# Margin comments on the glide Möbius invariant

**1. Premises, and the origin of the twist.** Consider independent electrons with $N$ occupied bands below a gap, on a primitive orthorhombic lattice with unit lattice constants. Bloch states $e^{i\mathbf k\cdot\mathbf r}u$ are chosen periodic in $\mathbf k$. The glide $G:(x,y,z)\to(x+\tfrac12,y,-z)$ sends $\mathbf k$ to $\bar{\mathbf k}=(k_x,k_y,-k_z)$. Class A requires $G$ without time reversal. Class AII has spin $\tfrac12$ and adds time reversal $T$, with $T^2=-1$ and $TG=GT$.

Two glides make a translation, so $G^2=\eta e^{-ik_x}$, with $\eta=1$ without spin and $\eta=-1$ in the double group. On the glide planes $k_z=\zeta$, where $\zeta=0$ or $\pi$, the occupied states split into sectors with eigenvalues

$$g_\pm=\pm\sqrt\eta\,e^{-ik_x/2},\qquad \sqrt{-1}=i. \tag{1}$$

Since $g_+(k_x+2\pi)=g_-(k_x)$, each sector continues into the other and closes after $4\pi$. This is the Möbius twist.

**2. What ties a flux to a Berry phase.** For an orthonormal frame of one sector (superscript $\pm$) or of all occupied states (no superscript), define

$$A_j=i\sum_a\langle u_a|\partial_{k_j}u_a\rangle,\qquad F_{jl}=\partial_{k_j}A_l-\partial_{k_l}A_j,\qquad \gamma(k_x,k_z)=\oint A_y\,dk_y .$$

A change of frame preserves $F$ and shifts $\gamma$ by a multiple of $2\pi$. A segment in the $(k_x,k_z)$ plane, times the $k_y$ circle, is a cylinder, which admits a smooth frame. Stokes' theorem gives

$$\int ds\oint dk_y\,F_{sy}\equiv\gamma(\text{end})-\gamma(\text{start}), \tag{2}$$

where $\equiv$ means equality mod $2\pi$. If both ends use that smooth frame, (2) is an equality.

Mod $2\pi$, $\gamma$ is the sum of the Wannier phases, the Wilson-loop eigenphases along $k_y$. These are $2\pi$ times the $y$ centres of the hybrid Wannier functions. Both $G$ and $T$ preserve $y$, and hence these values.

**3. Why class A gives an integer mod 2.** Write $\gamma_\zeta^\pm=\gamma^\pm(0,\zeta)$ and introduce the fluxes

$$X_\zeta=\int_0^{2\pi}dk_x\oint dk_y\,F^+_{xy}\Big|_{k_z=\zeta},\qquad Z=\int_0^\pi dk_z\oint dk_y\,F_{zy}\Big|_{k_x=0}.$$

The $+$ sector arrives at $k_x=2\pi$ as the $-$ sector, so (2) gives

$$X_\zeta\equiv\gamma^-_\zeta-\gamma^+_\zeta,\qquad Z\equiv\gamma^+_\pi+\gamma^-_\pi-\gamma^+_0-\gamma^-_0 .$$

The $\gamma^-$ cancel in $Z-X_\pi+X_0$, leaving $2(\gamma_\pi^+-\gamma_0^+)$. Therefore

$$\nu=\frac{Z-X_\pi+X_0-2(\gamma^+_\pi-\gamma^+_0)}{2\pi} \tag{3}$$

is an integer. Shifting a Berry phase by $2\pi$ changes it by 2, so $\nu$ is defined mod 2. Every term can be followed continuously while the gap and the glide persist, so $\nu$ is invariant. It is additive for decoupled sets of bands.

**4. Why time reversal raises this to mod 4.** Being antiunitary, $T$ conjugates the eigenvalue, and $g_\pm(k_x)^*=g_\mp(-k_x)$. At $k_x=0$ the eigenvalues are $\pm i$: Kramers partners lie in opposite sectors, and $\gamma^+_\zeta\equiv\gamma^-_\zeta$. At $k_x=\pi$ the eigenvalues are $\pm1$: partners share a sector, whose Wannier phases are pairwise degenerate.

Let $\beta_\zeta$ be the sum over one member of each $+$ pair at $(\pi,\zeta)$. It is defined mod $2\pi$, and $\gamma^+(\pi,\zeta)\equiv2\beta_\zeta$. With the half-zone flux

$$Y_\zeta=\int_0^{\pi}dk_x\oint dk_y\,F^+_{xy}\Big|_{k_z=\zeta},$$

equation (2) supplies integers $n$ and $n_\zeta$ such that

$$Z=2(\gamma^+_\pi-\gamma^+_0)+2\pi n,\qquad Y_\zeta=2\beta_\zeta-\gamma^+_\zeta+2\pi n_\zeta . \tag{4}$$

Eliminating $\gamma^+_\zeta$ gives

$$\chi=\frac{Z+2(Y_\pi-Y_0)-4(\beta_\pi-\beta_0)}{2\pi}=n+2(n_\pi-n_0). \tag{5}$$

The remaining phases enter with a factor 4, so $\chi$ is an integer defined mod 4. By continuity it is invariant while the gap, $G$ and $T$ persist.

**5. Why odd $\chi$ means a strong topological insulator.** The Fu–Kane index of a time-reversal-invariant plane is its half-plane flux, minus twice the change of the sum over one member of each Kramers pair, divided by $2\pi$ and taken mod 2. The strong index is the sum of the indices of $k_x=0$ and $k_x=\pi$.

On $k_x=0$ the $+$ sector contains one member of each pair, so by (4) the index is $n$. On $k_x=\pi$ the antiunitary $GT$ preserves $k_z$ and squares to $e^{-ik_x}=-1$. The Wannier phases are then paired for every $k_z$, the flux is twice the change of the half sum, and the index vanishes. The strong index is thus $n$, which equals $\chi$ mod 2.

Time reversal and the twist also give $F^+_{xy}(k_x,k_y)=-F^+_{xy}(2\pi-k_x,-k_y)$, so $X_\zeta=0$. Equations (3) and (4) then yield $\nu=\chi$ mod 2.

**6. Why $\nu=\theta/\pi$.** Return to class A, absorb $\sqrt\eta$ into $G$, and assume that all Chern numbers vanish. A periodic frame then exists over the whole zone, and the axion angle is

$$\theta=-\frac1{4\pi}\int\mathrm{tr}\Big(\mathcal A\wedge d\mathcal A-\frac{2i}3\mathcal A\wedge\mathcal A\wedge\mathcal A\Big)\pmod{2\pi},\qquad \mathcal A_{ab}=i\langle u_a|du_b\rangle .$$

*Frames on the glide planes.* The flux of the $+$ sector over $0\le k_x\le4\pi$ is the total flux through the plane, which is zero. That sector therefore has a smooth frame $\psi$ of period $4\pi$, and $\psi'=\psi(k_x+2\pi)$ spans the $-$ sector. The combination

$$w=\frac1{\sqrt2}\Big(\psi+\psi',\;e^{-ik_x/2}(\psi-\psi')\Big)$$

has period $2\pi$ and obeys

$$Gw=wB,\qquad B=\begin{pmatrix}0&e^{-ik_x}\\1&0\end{pmatrix},$$

with blocks of size $N/2$.

*Joining them.* Continue the frame of $k_z=0$ smoothly to $k_z=\pi$, where it becomes $\tilde w$, with Berry phase $\tilde\gamma$. The frame built on that plane is $w=\tilde wU$, with $U$ unitary. In these frames $X_\zeta=\gamma_\zeta^--\gamma_\zeta^+$ and $Z=\tilde\gamma-\gamma_0^+-\gamma_0^-$, so (3) becomes

$$2\pi\nu=\tilde\gamma-\gamma^+_\pi-\gamma^-_\pi=-i\oint dk_y\,\partial_{k_y}\ln\det U .$$

Thus $\nu$ is the winding of $\det U$ along $k_y$. Multiplying one state of $\psi$ at $k_z=\pi$ by $e^{i(pk_x/2+rk_y)}$, with integers $p$ and $r$, multiplies $\det U$ by $(-1)^pe^{i(pk_x+2rk_y)}$.

*Even $\nu$.* Both windings can be removed in this way. Because $\pi_2(U(N))=0$, $U$ can then be deformed to the identity, and one frame on $0\le k_z\le\pi$ matches both planes. Extend it by $w(\bar{\mathbf k})=Gw(\mathbf k)B^{-1}$.

The connections at $\mathbf k$ and $\bar{\mathbf k}$ now differ by the gauge transformation $e^{ik_x/2}B$. This depends on a single variable, so its winding three-form vanishes, and it changes the integrand of $\theta$ by the derivative of a periodic form. The reflection reverses orientation, so the integral equals its own negative, and $\theta=0$.

*Odd $\nu$.* Add a decoupled copy of the model with $\chi=1$ from comment 8. By comment 5 it has $\nu=1$ and is a strong topological insulator, so it has $\theta=\pi$ by the theorem equating the strong index with $\theta/\pi$. The sum has even $\nu$, hence $\theta=0$. Since $\theta$ is additive, the original bands have $\theta=\pi$. In both cases

$$\nu=\theta/\pi\pmod 2 .$$

**7. Spectral flow and hourglass bands.** Draw a continuous reference level along the path $(\pi,0)\to(0,0)\to(0,\pi)\to(\pi,\pi)$, and take the Wannier phases at its corners within $2\pi$ above that level. Then $n$ counts net upward crossings for increasing $k_z$, and $n_\zeta$ counts those of $+$ branches for increasing $k_x$. By (5), nonzero $\chi$ forces a crossing of every such level. By bulk–boundary correspondence, a surface normal to $y$ that preserves $G$ and $T$ has the same spectral flow up to sign, so its bands traverse the gap.

Along a glide line, the pairs $(+,-)$ at $k_x=0$ must regroup into $(+,+)$ and $(-,-)$ at $k_x=\pi$. The smallest closed group has four branches. Call such a quartet isolated if it lies between two continuous levels that no branch crosses; for Wannier phases these levels are at most $2\pi$ apart. In an isolated quartet, if the pairs at each end are split, the exchange of partners forces a $+$ branch to cross a $-$ branch, and their different eigenvalues forbid mixing. This is the hourglass.

If both glide lines carry isolated quartets, the level can be led around them, making $n_0=n_\pi=0$. Then $\chi=2$ requires $n=2$ mod 4: at least two branches on $k_x=0$ tie the hourglasses to the rest of the spectrum. For $\chi=0$, $n=0$ is allowed.

**8. A trivial reference and its band inversions.** A model insulator takes the place of a reference crystal such as KZnP; the results belong to the model and not to that compound. Put sites at spacing $\tfrac12$ along $x$, so that $q=k_x/2$ and $q=k_x/2+\pi$ fold onto the same $k_x$. With orbital and spin Pauli matrices $\tau$ and $\sigma$, and dimensionless energies, take

$$H=\epsilon\cos q+\tau_x(v\sin q\,\sigma_x+\sin k_y\,\sigma_y+\sin k_z\,\sigma_z)+D\tau_z,\qquad D=m-t\cos q-\cos k_y-\cos k_z .$$

Here $G=Me^{-iq}$ with $M=i\tau_z\sigma_z$, and $T$ is $i\sigma_y$ times complex conjugation. The assumed parameters are $v=$ 0.3, $t=$ 0.5 and $\epsilon=$ 0.1, with $m=$ 3 for the reference and $m=$ 2 and 1 for its inverted partners.

The energies are $\epsilon\cos q\pm(v^2\sin^2q+\sin^2k_y+\sin^2k_z+D^2)^{1/2}$. The radicand is bilinear in $\cos k_y$ and $\cos k_z$, so it is smallest where these equal $\pm1$. For the three masses it is at least $v^2\sin^2q+t^2\cos^2q$, and since $\epsilon<t$, zero energy lies in a gap.

Inversion $\tau_z$ combined with $T$ makes the total curvature vanish, so $Z=0$. On a glide plane the blocks $M=\pm i$ are $\epsilon\cos q+\mathbf d\cdot\mathbf s$, with Pauli matrices $\mathbf s$ and $\mathbf d=(v\sin q,\pm\sin k_y,D)$. Put $d=|\mathbf d|$ and $b=m-\cos\zeta$. The lower state of the $+i$ block, proportional to $(d_1-id_2,\,-d-D)$, has

$$A_y=\frac{v\sin q\cos k_y}{2d(d+D)},\qquad \Omega=F_{qy}=\frac{v\,(b\cos q\cos k_y-t\cos k_y-\cos q)}{2d^3}.$$

Both change sign in the other block. By (1), the $+$ sector consists of $M=i$ at $q=k_x/2$ and $M=-i$ at $q=k_x/2+\pi$, so

$$Y_\zeta=\Big(\int_0^{\pi/2}-\int_\pi^{3\pi/2}\Big)dq\oint\Omega\,dk_y,\qquad \beta_\zeta=\oint A_y\big|_{q=\pi/2}\,dk_y .$$

Numerical integration and (5) give:

| $m$ | $Y_0$ | $Y_\pi$ | $\beta_0$ | $\beta_\pi$ | $\chi$ |
|---|---|---|---|---|---|
| 3 | 0.1534 | 0.0157 | 0.0767 | 0.0078 | 0 |
| 2 | -0.9812 | 0.0391 | 1.0802 | 0.0195 | 1.00 |
| 1 | -1.8055 | 0.1534 | 2.2389 | 0.0767 | 2.00 |

In the reference, nonzero fluxes and phases cancel to $\chi=0$. The second row is a strong topological insulator with $\theta=\pi$. The third shares $\theta=0$ with the reference and is distinguished from it by $\chi=2$.

For that third mass, cut the crystal to $y\ge0$ and set $k_z=0$. On a spinor with $s_x=\pm1$ in the block $M=\pm i$, the terms containing $s_y$ and $s_z$ reduce to $s_z(\mu-e^{ik_y})$, with $\mu=m-1-t\cos q$. They annihilate the amplitude $\mu^y$, which is normalisable because $|\mu|<1$, and leave the energy $\epsilon\cos q\pm v\sin q$. Folding gives two surface bands in each sector:

$$E^+=v\sin\frac{k_x}2\pm\epsilon\cos\frac{k_x}2,\qquad E^-=-v\sin\frac{k_x}2\pm\epsilon\cos\frac{k_x}2 .$$

Mixed pairs at $\pm\epsilon$ for $k_x=0$ regroup into pure pairs at $\pm v$ for $k_x=\pi$. The neck of the hourglass lies at zero energy and $k_x=2\arctan(\epsilon/v)=$ 0.644.

The exchange of partners can be followed in the plot of the four surface bands along the glide line $k_z=0$, for $m=$ 1, $v=$ 0.3 and $\epsilon=$ 0.1. Each Kramers pair at $k_x=0$ sends its $+$ branch to $v$ and its $-$ branch to $-v$ at $k_x=\pi$. The $+$ branch rising from $-\epsilon$ must therefore cross the $-$ branch falling from $\epsilon$, and their different glide eigenvalues keep the neck from opening a gap.

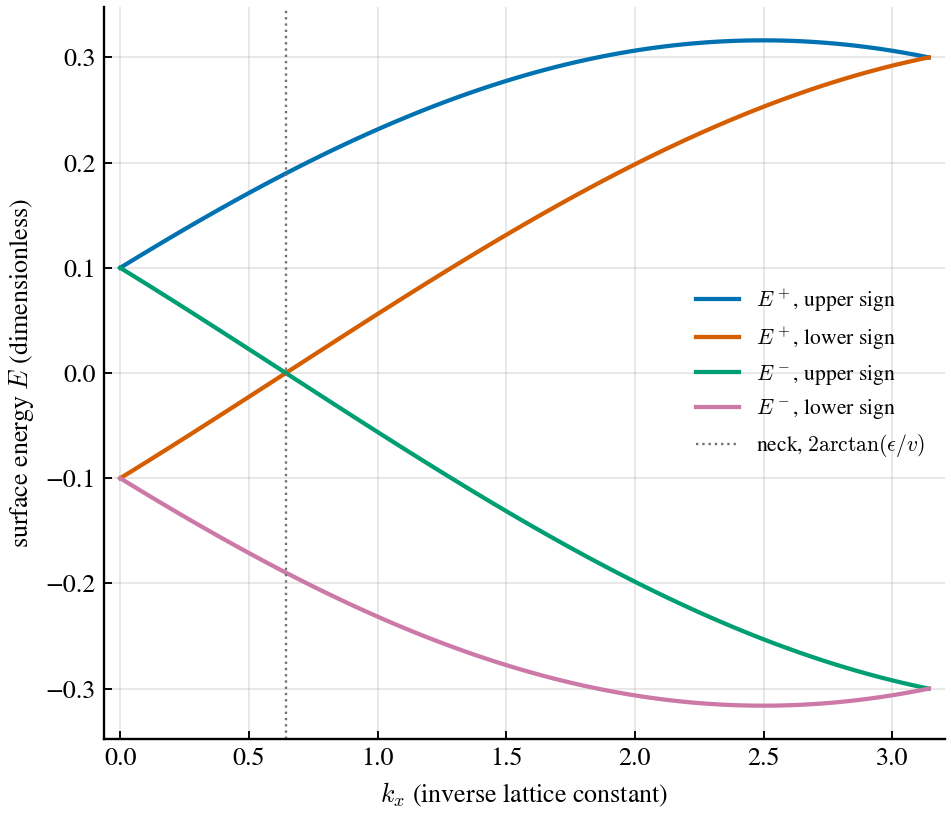

